# The initial-correlation term of a damped LC oscillator in equilibrium

## Problem

I take a model circuit whose element values are assumed. A capacitor $C=$ 1 pF is in parallel with an inductor $L=$ 2.5 nH and with a damping branch, which is a resistor $R=$ 4000 Ω in series with an inductor $L_D=$ 50 nH. The temperature is $T=$ 20 mK, and $\beta=1/k_BT$.

The flux $\Phi$ and the charge $q$ obey $[\Phi,q]=i\hbar$. I represent the damping branch by a bath of oscillators:

$$H=H_{LC}+\sum_j\left[\frac{p_j^2}{2m_j}+\frac{m_j\omega_j^2}{2}\left(x_j-\frac{c_j\Phi}{m_j\omega_j^2}\right)^2\right],\qquad H_{LC}=\frac{q^2}{2C}+\frac{\Phi^2}{2L}.$$

Its spectral density is $\omega$ times the real part of the branch admittance $1/(R-i\omega L_D)$, which has the Drude form

$$J(\omega)=\frac{\pi}{2}\sum_j\frac{c_j^2}{m_j\omega_j}\,\delta(\omega-\omega_j)=C\gamma\,\frac{\omega\,\omega_D^2}{\omega^2+\omega_D^2},\qquad \gamma=\frac1{RC},\quad \omega_D=\frac{R}{L_D}.$$

I write $\omega_0=1/\sqrt{LC}$. At $t=0$ the whole system is in the Gibbs state $\rho_{\rm eq}=e^{-\beta H}/Z$, whose reduced state is $\rho_{S,\rm eq}={\rm Tr}_B\,\rho_{\rm eq}$.

**(a)** Express the inhomogeneous term $I(t)$ of the Nakajima–Zwanzig equation through the memory kernel.

**(b)** To first order in $\gamma$, find the component

$$z(t)={\rm Tr}[O\,I(t)],\qquad O=H_{LC}+i\omega_0X,\qquad X=\tfrac12(\Phi q+q\Phi).$$

Evaluate it at $t=0$ and at 10, 25, 50, 100, 200 and 300 ps, and find its decay time.

**(c)** Find $z(0)$ to all orders in $\gamma$ and compare it with (b).

**(d)** To first order in $\gamma$, find how much energy the LC oscillator gains if it starts from the product of $\rho_{S,\rm eq}$ and the thermal state of the free bath.

## Solution

### Conventions

I split $H=H_S+H_B+H_I$, where $H_B$ describes the free bath oscillators and

$$H_I=-\Phi B,\qquad B=\sum_jc_jx_j,\qquad H_S=H_{LC}+\frac{\Phi^2}{2L_D}.$$

The last term follows from $\sum_jc_j^2/m_j\omega_j^2=(2/\pi)\int_0^\infty J\,d\omega/\omega=C\gamma\omega_D=1/L_D$. Thus $H_S$ is an oscillator of frequency $\Omega$, with $\Omega^2=\omega_0^2+\gamma\omega_D$. The operator $B$ is a current.

Each Hamiltonian defines a Liouvillian by the rule $\mathcal L\sigma=-(i/\hbar)[H,\sigma]$. My projectors are $\mathcal P\sigma=({\rm Tr}_B\,\sigma)\otimes\rho_B$ and $\mathcal Q=1-\mathcal P$, with $\rho_B\propto e^{-\beta H_B}$. I take the continuum limit of the bath before any long-time limit, and I expand in $\gamma$ at fixed $\omega_0$, $\omega_D$, $T$ and $t$.

The real part of $z$ is the contribution of $I$ to $d\langle H_{LC}\rangle/dt$, and the imaginary part is its contribution to $\omega_0\,d\langle X\rangle/dt$. Both are measured in watts.

### (a) Stationarity fixes the inhomogeneous term

The projector $\mathcal P$ commutes with $\mathcal L_S$, and $\mathcal P\mathcal L_B=\mathcal L_B\mathcal P=0$. Since ${\rm Tr}_B(B\rho_B)=0$, I also have $\mathcal P\mathcal L_I\mathcal P=0$. The equation $\dot\rho=\mathcal L\rho$ therefore splits into

$$\dot\rho_S=\mathcal L_S\rho_S+{\rm Tr}_B\,\mathcal L_I\mathcal Q\rho,\qquad \mathcal Q\dot\rho=\mathcal Q\mathcal L\,\mathcal Q\rho+\mathcal L_I(\rho_S\otimes\rho_B).$$

I solve the second equation for $\mathcal Q\rho$ and insert the result in the first. This gives the Nakajima–Zwanzig equation

$$\dot\rho_S(t)=\mathcal L_S\rho_S(t)+\int_0^t\mathcal K(s)\rho_S(t-s)\,ds+I(t),\tag{1}$$

$$\mathcal K(s)\sigma={\rm Tr}_B\!\left[\mathcal L_Ie^{\mathcal Q\mathcal Ls}\mathcal L_I(\sigma\otimes\rho_B)\right],\qquad I(t)={\rm Tr}_B\!\left[\mathcal L_Ie^{\mathcal Q\mathcal Lt}\mathcal Q\rho(0)\right].\tag{2}$$

The Gibbs state commutes with $H$, so $\rho_S(t)=\rho_{S,\rm eq}$ for all $t$. The left side of (1) vanishes, and

$$I(t)=-\mathcal L_S\rho_{S,\rm eq}-\int_0^t\mathcal K(s)\rho_{S,\rm eq}\,ds.\tag{3}$$

Now I add the premise that $I(t)\to0$ as $t\to\infty$. The integral in (3) then converges, and its limit gives the stationarity condition

$$\left[\mathcal L_S+\int_0^\infty\mathcal K(s)\,ds\right]\rho_{S,\rm eq}=0.\tag{4}$$

Using (4) to eliminate $\mathcal L_S\rho_{S,\rm eq}$ from (3), I obtain

$$\boxed{I(t)=\int_t^\infty\mathcal K(s)\rho_{S,\rm eq}\,ds.}\tag{5}$$

The inhomogeneous term supplies the part of the memory integral that (1) omits by starting at $t=0$. No expansion in the coupling has entered. Because (3) is linear, (4) and (5) also hold for any single component ${\rm Tr}[O\,I(t)]$ that decays, whatever the other components do.

### (b) The term to first order in the damping

**Order in the coupling.** If I scale $c_j\to\lambda c_j$, then $\gamma\propto\lambda^2$. At $\lambda=0$ the Gibbs state is a product with bath factor $\rho_B$, so $\mathcal Q\rho_{\rm eq}$ starts at order $\lambda$. With the explicit factors $\mathcal L_I$ in (2), both $I$ and $\mathcal K$ start at order $\lambda^2$, that is, at order $\gamma$. At this order I can replace $e^{\mathcal Q\mathcal Lt}$ by the free evolution under $H_{LC}+H_B$. Time arguments on $\Phi$, $q$, $B$ and their combinations refer to that evolution.

The commutator that I need is

$$[O,\Phi]=-i\hbar D,\qquad D=\frac qC+i\omega_0\Phi,\qquad D(t)=e^{i\omega_0t}D.$$

It implies ${\rm Tr}[O\,\mathcal L_I\sigma]={\rm Tr}[DB\,\sigma]$ for an operator $\sigma$ of the whole system.

**Proof that $z$ decays.** The part $\mathcal P\rho_{\rm eq}$ has zero mean of $B(t)$, so (2) gives

$$z(t)=e^{i\omega_0t}\,\langle D\,B(t)\rangle_{\rm eq}.$$

In the coordinates $\sqrt C\,\Phi$ and $\sqrt{m_j}\,x_j$, the Hamiltonian has a positive stiffness matrix $M$ with entries $M_{00}=\Omega^2$, $M_{jj}=\omega_j^2$ and $M_{0j}=-c_j/\sqrt{Cm_j}$. A normal mode of frequency $\omega$ has the thermal energy

$$\varepsilon(\omega)=\frac{\hbar\omega}{2}\coth\frac{\beta\hbar\omega}{2}.$$

The covariance matrix of the coordinates is therefore $\varepsilon(\sqrt M)M^{-1}$, and that of their momenta is $\varepsilon(\sqrt M)$. The symmetrized mixed covariances vanish.

To first order in $M_{0j}$, the $0j$ element of a function of $M$ is $M_{0j}$ times the divided difference of that function. With $\varepsilon_0=\varepsilon(\omega_0)$ and $\varepsilon_j=\varepsilon(\omega_j)$,

$$\langle\Phi x_j\rangle=-\frac{c_j}{Cm_j}\,\frac{\varepsilon_j/\omega_j^2-\varepsilon_0/\omega_0^2}{\omega_j^2-\omega_0^2},\qquad \langle q\,p_j\rangle=-c_j\,\frac{\varepsilon_j-\varepsilon_0}{\omega_j^2-\omega_0^2}.$$

I insert $x_j(t)=x_j\cos\omega_jt+(p_j/m_j\omega_j)\sin\omega_jt$ and sum over the bath:

$$z(t)=-\frac{2e^{i\omega_0t}}{\pi C}\int_0^\infty\frac{J(\omega)\,d\omega}{\omega^2-\omega_0^2}\left[(\varepsilon-\varepsilon_0)\sin\omega t+i\omega_0\omega\left(\frac{\varepsilon}{\omega^2}-\frac{\varepsilon_0}{\omega_0^2}\right)\cos\omega t\right].\tag{6}$$

The coefficients of the sine and the cosine are finite at $\omega=0$ and at $\omega=\omega_0$, and they fall as $\omega^{-2}$ at large $\omega$. They are absolutely integrable, so $z(t)\to0$ by the Riemann–Lebesgue lemma. Equation (5) thus applies to $z$ at order $\gamma$.

**The kernel.** I write the free bath correlation as $\langle B(s)B\rangle=S(s)-i\hbar\chi(s)/2$, with

$$S(s)=\frac2\pi\int_0^\infty J\,\frac{\varepsilon}{\omega}\cos\omega s\,d\omega,\qquad \chi(s)=\frac2\pi\int_0^\infty J\sin\omega s\,d\omega.$$

With $U_s=e^{-iH_{LC}s/\hbar}$, the kernel (2) at order $\gamma$ is

$$\mathcal K(s)\sigma=-\frac1{\hbar^2}\Big[\Phi,\;U_s\Big(S(s)[\Phi,\sigma]-\frac{i\hbar}{2}\chi(s)\{\Phi,\sigma\}\Big)U_s^\dagger\Big].$$

Since the kernel is already of order $\gamma$, I replace $\rho_{S,\rm eq}$ in (5) by the Gibbs state $\rho_0$ of $H_{LC}$. Cyclic permutation under the trace gives

$${\rm Tr}[O\,\mathcal K(s)\rho_0]=\frac i\hbar S(s)\langle[D(s),\Phi]\rangle_0+\frac12\chi(s)\langle\{D(s),\Phi\}\rangle_0.$$

Here $[D,\Phi]=-i\hbar/C$ and $\tfrac12\langle\{D,\Phi\}\rangle_0=i\omega_0\langle\Phi^2\rangle_0=i\varepsilon_0/C\omega_0$. Equation (5) becomes

$$z(t)=\frac1C\int_t^\infty\left[S(s)+\frac{i\varepsilon_0}{\omega_0}\chi(s)\right]e^{i\omega_0s}\,ds.\tag{7}$$

The bracket has the unit $\mathrm A^2$, so $z$ has the unit $\mathrm{A^2\,s/F}=\mathrm W$. Differentiating (6) gives minus the integrand of (7), frequency by frequency, so the correlations in the Gibbs state and the tail of the kernel give the same function.

**The Drude bath.** I introduce the Matsubara frequencies $\nu_n=2\pi n/\beta\hbar$ and the abbreviations

$$a=\frac{\omega_D}{\nu_1},\qquad b=\frac{\omega_0}{\nu_1},\qquad \tau=\nu_1t,\qquad P_0=\gamma a^2k_BT.$$

For $s>0$ and noninteger $a$, I extend the integrals for $S$ and $\chi$ over the real axis and close the contour in the upper half-plane. The simple poles at $i\omega_D$ and $i\nu_n$ give

$$\chi(s)=C\gamma\omega_D^2e^{-\omega_Ds},\qquad S(s)=C\nu_1P_0\left[\pi\cot(\pi a)\,e^{-\omega_Ds}+2\sum_{n=1}^\infty\frac{n\,e^{-\nu_ns}}{n^2-a^2}\right].$$

I use $\gamma\omega_D^2\varepsilon_0/\omega_0=\pi\nu_1P_0\coth\pi b$ and integrate (7) term by term:

$$\boxed{z(t)=P_0\,e^{ib\tau}\left[\frac{\pi(\cot\pi a+i\coth\pi b)}{a-ib}\,e^{-a\tau}+2\sum_{n=1}^\infty\frac{n\,e^{-n\tau}}{(n^2-a^2)(n-ib)}\right].}\tag{8}$$

The terms are bounded by a constant times $n^{-2}$, so the series converges uniformly down to $t=0$. It contains the same decay rates as the kernel. The decay time of $z$ is therefore the memory time of the kernel, which I define as its longest time constant:

$$t_m=\frac{1}{\min(\omega_D,\nu_1)}.$$

**Numbers.** The data give these scales.

| Quantity | Value |
|---|---|
| $\omega_0=1/\sqrt{LC}$ | 2.00 × 10¹⁰ s⁻¹ |
| $\gamma=1/RC$ | 2.50 × 10⁸ s⁻¹ |
| $\omega_D=R/L_D$ | 8.00 × 10¹⁰ s⁻¹ |
| $\nu_1=2\pi k_BT/\hbar$ | 1.65 × 10¹⁰ s⁻¹ |
| $k_BT$ | 2.76 × 10⁻²⁵ J |
| $P_0=\gamma a^2k_BT$ | 1.63 × 10⁻¹⁵ W |

The dimensionless parameters are $a=$ 4.863 and $b=$ 1.216. Equation (8) then yields the following values.

| $t$ (ps) | ${\rm Re}\,z$ (W) | ${\rm Im}\,z$ (W) | $\lvert z(t)/z(0)\rvert$ |
|---|---|---|---|
| 0 | 0 | 7.85 × 10⁻¹⁶ | 1 |
| 10 | −3.86 × 10⁻¹⁶ | 1.86 × 10⁻¹⁶ | 0.546 |
| 25 | −2.02 × 10⁻¹⁶ | −9.48 × 10⁻¹⁷ | 0.285 |
| 50 | −1.31 × 10⁻¹⁷ | −9.16 × 10⁻¹⁷ | 0.118 |
| 100 | 2.27 × 10⁻¹⁷ | −9.23 × 10⁻¹⁸ | 0.0312 |
| 200 | −5.41 × 10⁻¹⁹ | 3.57 × 10⁻¹⁸ | 0.00460 |
| 300 | −5.51 × 10⁻¹⁹ | −3.73 × 10⁻¹⁹ | 8.47 × 10⁻⁴ |

At 25 ps the frequency integral (6) gives a real part of −2.02 × 10⁻¹⁶ W and an imaginary part of −9.48 × 10⁻¹⁷ W, in agreement with the table.

Because $a>1$, the temperature sets the memory time: $t_m=\hbar/2\pi k_BT=$ 60.8 ps. This is longer than the cutoff time $1/\omega_D=$ 12.5 ps and shorter than the damping time $1/\gamma=$ 4 ns. At late times the $n=1$ term dominates (8):

$$z(t)\simeq-\frac{2P_0\,e^{(i\omega_0-\nu_1)t}}{(a^2-1)(1-ib)}.$$

At 300 ps the full series differs from this term by 1.1 %.

The modulus $|z(t)|$ first falls steeply, while the cutoff term and the higher Matsubara terms die out, and then joins the straight line of the $n=1$ term, which decays with the time constant $t_m$. The plot compares the full first-order series (8) with this term on a logarithmic scale, at $T=$ 20 mK with $a=$ 4.863 and $b=$ 1.216. The vertical lines mark the cutoff time $1/\omega_D$ and the memory time $t_m$.

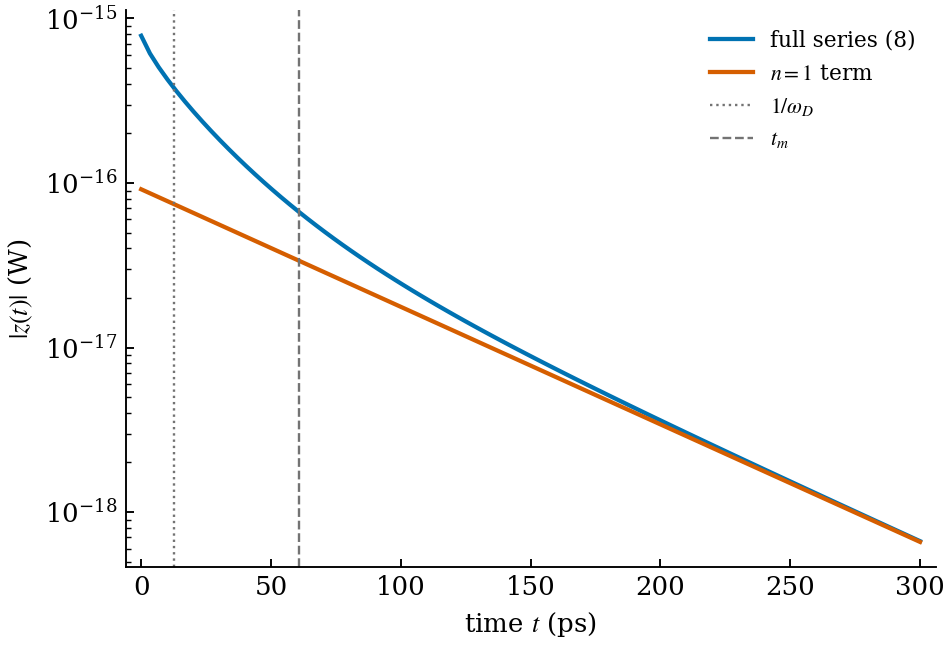

### (c) The initial value to all orders

At $t=0$, equation (3) reads $I(0)=-\mathcal L_S\rho_{S,\rm eq}$, so $z(0)=-(i/\hbar)\langle[H_S,O]\rangle_{\rm eq}$. The commutator $[H_S,H_{LC}]$ is proportional to $X$, whose equilibrium mean vanishes. The remaining commutator with $X$ gives

$$z(0)=i\omega_0\left(C\Omega^2\langle\Phi^2\rangle-\frac{\langle q^2\rangle}{C}\right).$$

I apply the expansion $\varepsilon(\omega)/\omega^2=k_BT\sum_{n=-\infty}^\infty(\nu_n^2+\omega^2)^{-1}$ to the two covariance matrices. Eliminating the bath rows of $\nu_n^2+M$ gives the $00$ element of its inverse:

$$g_n=\frac1{\nu_n^2+\Omega^2-\kappa_n},\qquad \kappa_n=\frac{2}{\pi C}\int_0^\infty\frac{\omega J\,d\omega}{\omega^2+\nu_n^2}=\frac{\gamma\omega_D^2}{\omega_D+|\nu_n|}.$$

Hence $C\langle\Phi^2\rangle=k_BT\sum_ng_n$ and $\langle q^2\rangle/C=k_BT\sum_n(1-\nu_n^2g_n)$. The bracket in $z(0)$ equals $k_BT\sum_n\kappa_ng_n$. With $\eta=\gamma/\nu_1=$ 0.0152,

$$z(0)=iP_0\,b\sum_{n=-\infty}^\infty\frac{1}{(a+|n|)(n^2+b^2)+\eta a|n|}.\tag{9}$$

Setting $\eta=0$ in the denominator gives the first-order value, ${\rm Im}\,z(0)=$ 7.848 × 10⁻¹⁶ W. The series (8) gives 7.848 × 10⁻¹⁶ W. The first number comes from $-\mathcal L_S\rho_{S,\rm eq}$ and the second from the integrated kernel, so their agreement checks this component of (4) at order $\gamma$.

With $\eta$ retained, (9) gives ${\rm Im}\,z(0)=$ 7.828 × 10⁻¹⁶ W, which is lower by 0.26 %. To bound this difference, I use $a/(a+|n|)\le1$ and $|n|/(n^2+b^2)\le1/2b$. The $\eta$ term then raises each denominator by a fraction of at most $\eta/2b=\gamma/2\omega_0=$ 0.625 %, and the sum falls by no more than that fraction.

### (d) Energy gained after a product start

The state $\rho_{S,\rm eq}\otimes\rho_B$ has the same reduced state as $\rho_{\rm eq}$. It is annihilated by $\mathcal Q$, so it evolves under (1) without the inhomogeneous term. I subtract the stationary equation and find for $\delta\rho=\rho_S(t)-\rho_{S,\rm eq}$

$$\delta\dot\rho=\mathcal L_S\,\delta\rho+\int_0^t\mathcal K(s)\,\delta\rho(t-s)\,ds-I(t),\qquad \delta\rho(0)=0,$$

where $I$ is still the term of the correlated state.

The source makes $\delta\rho$ of order $\gamma$. The memory integral and the part $\Phi^2/2L_D$ of $H_S$ therefore act at order $\gamma^2$, and the remaining free evolution conserves $H_{LC}$. At first order the energy change is

$$\Delta E(t)={\rm Tr}[H_{LC}\,\delta\rho(t)]=-\int_0^t{\rm Re}\,z(t')\,dt'.$$

By (8), this first-order expression approaches a plateau with the time constant $t_m$. Term-by-term integration gives its height:

$$\Delta E=-\frac{P_0}{\nu_1}\,{\rm Re}\left[\frac{\pi(\cot\pi a+i\coth\pi b)}{(a-ib)^2}+2\sum_{n=1}^\infty\frac{n}{(n^2-a^2)(n-ib)^2}\right].\tag{10}$$

The prefactor is $P_0/\nu_1=$ 9.92 × 10⁻²⁶ J and the real part of the bracket is −0.0828. Thus $\Delta E=$ 8.22 × 10⁻²⁷ J, or 0.00390 in units of $\hbar\omega_0$.

At first order in $\gamma$, the model oscillator gains this energy after the product start, although its reduced state begins at the equilibrium value. After the correlated start, $I(t)$ cancels that gain at every instant and the energy stays constant.